\paragraph{Problem.}
A well-mixed model box contains $\mathrm{CH_4}$, CO and OH at steady state and no $\mathrm{H_2}$. At $t=0$ an emission pulse adds $\mathrm{H_2}$ at concentration $h_0$. Find the lifetime of a small methane perturbation, the peak methane excess caused by the pulse, and the time integral of that excess, all to first order in the perturbations.

All data are assumed model parameters:
\begin{itemize}
\item OH loss to $\mathrm{CH_4}$: $k_1=$ 4 × 10⁻¹⁵ cm$^3$ s$^{-1}$; to $\mathrm{H_2}$: $k_4=$ 5 × 10⁻¹⁵ cm$^3$ s$^{-1}$; to other fixed partners: $k_3=$ 0.7 s$^{-1}$.
\item Surface uptake of $\mathrm{H_2}$: $k_d=$ 1.2 × 10⁻⁸ s$^{-1}$.
\item Constant sources, in cm$^{-3}$ s$^{-1}$: $S_{\mathrm{OH}}=$ 1.3 × 10⁶, $S_{\mathrm{CO}}=$ 3 × 10⁵ (methane oxidation excluded), $S_{\mathrm{CH_4}}=$ 1.6 × 10⁵.
\item Pulse: $h_0=$ 10¹² cm$^{-3}$.
\end{itemize}
Each oxidised $\mathrm{CH_4}$ yields one CO. OH is the sole sink of $\mathrm{CH_4}$ and CO. No reaction regenerates OH or forms $\mathrm{H_2}$. CO and OH are quasi-steady. One year is 3.15576 × 10⁷ s.

\paragraph{Solution, as margin comments.}

\textbf{Beside ``CO is quasi-steady''.} Write $M=[\mathrm{CH_4}]$ and $h=[\mathrm{H_2}]$. CO consumes OH at the rate $S_{\mathrm{CO}}+k_1M[\mathrm{OH}]$, whatever its rate constant. Methane therefore charges OH twice:
\begin{equation}
[\mathrm{OH}]=\frac{S_{\mathrm{OH}}-S_{\mathrm{CO}}}{D},\qquad D=2k_1M+k_4h+k_3 .
\end{equation}

\textbf{Beside ``at steady state''.} Setting $S_{\mathrm{CH_4}}=k_1M[\mathrm{OH}]$ with $h=0$ gives
\begin{equation}
M_0=\frac{k_3S_{\mathrm{CH_4}}}{k_1(S_{\mathrm{OH}}-S_{\mathrm{CO}}-2S_{\mathrm{CH_4}})} .
\end{equation}
A positive $M_0$ requires $2S_{\mathrm{CH_4}}+S_{\mathrm{CO}}<S_{\mathrm{OH}}$, which the data satisfy. Here $M_0=$ 4.12 × 10¹³ cm$^{-3}$ and $[\mathrm{OH}]_0=$ 9.71 × 10⁵ cm$^{-3}$.

\textbf{Beside ``perturbation lifetime''.} With $\tau=1/(k_1[\mathrm{OH}])$, the loss $M/\tau$ has slope $(1-s)/\tau$ in $M$, where at $h=0$
\begin{equation}
s=\frac{d\ln\tau}{d\ln M}=\frac{2k_1M_0}{2k_1M_0+k_3},\qquad \tau_p=\frac{\tau}{1-s}.
\end{equation}
Thus $s=$ 0.320, $\tau=$ 8.16 years and $\tau_p=$ 12.0 years.

\textbf{Beside ``$\mathrm{H_2}$ competes for OH''.} Let $m=M-M_0$ and $D_0=2k_1M_0+k_3$. Since $h=0$ before the pulse, changes in OH affect $\mathrm{H_2}$ loss at second order, so
\begin{equation}
\frac{dh}{dt}=-\frac{h}{\tau_H},\quad \frac1{\tau_H}=k_4[\mathrm{OH}]_0+k_d,\qquad
\frac{dm}{dt}=-\frac{m}{\tau_p}+ah,\quad a=\frac{k_4M_0}{\tau D_0}.
\end{equation}
Here $\tau_H=$ 1.88 years and $a=$ 0.0245 year$^{-1}$. With $m(0)=0$,
\begin{equation}
m(t)=ah_0\,\frac{e^{-t/\tau_p}-e^{-t/\tau_H}}{1/\tau_H-1/\tau_p}.
\end{equation}

\textbf{Beside ``peak''.} Setting $dm/dt=0$ gives
\begin{equation}
t_*=\frac{\ln(\tau_p/\tau_H)}{1/\tau_H-1/\tau_p}.
\end{equation}
The peak comes at $t_*=$ 4.13 years, with $m(t_*)=$ 3.27 × 10¹⁰ cm$^{-3}$.

\textbf{Beside ``time integral''.} Because $D_0(1-s)=k_3$, the lifetime $\tau$ cancels:
\begin{equation}
\int_0^\infty m\,dt=ah_0\tau_H\tau_p=\frac{k_4M_0}{k_3}\,h_0\tau_H .
\end{equation}
The result is 5.53 × 10¹¹ cm$^{-3}$ year. Using $\tau$ in place of $\tau_p$ would multiply it by $1-s=$ 0.680, and so omit methane's feedback on its own loss.

Methane excess $m(t)$ is plotted against time after the pulse for $h_0=$ 10¹² cm$^{-3}$ and the other model data held fixed, once with $\tau_p=$ 12.0 years and once with $\tau=$ 8.16 years in its place. With the feedback the excess peaks higher and later, at $t_*$, and decays more slowly. The area between the curves is the part of the time integral that is lost when $\tau$ is used.

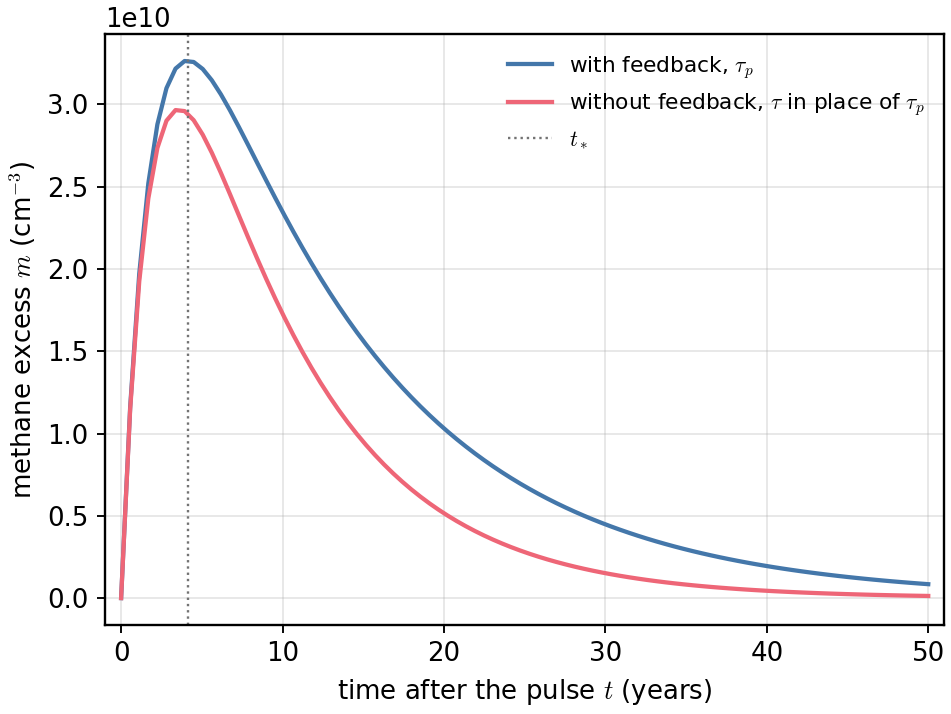

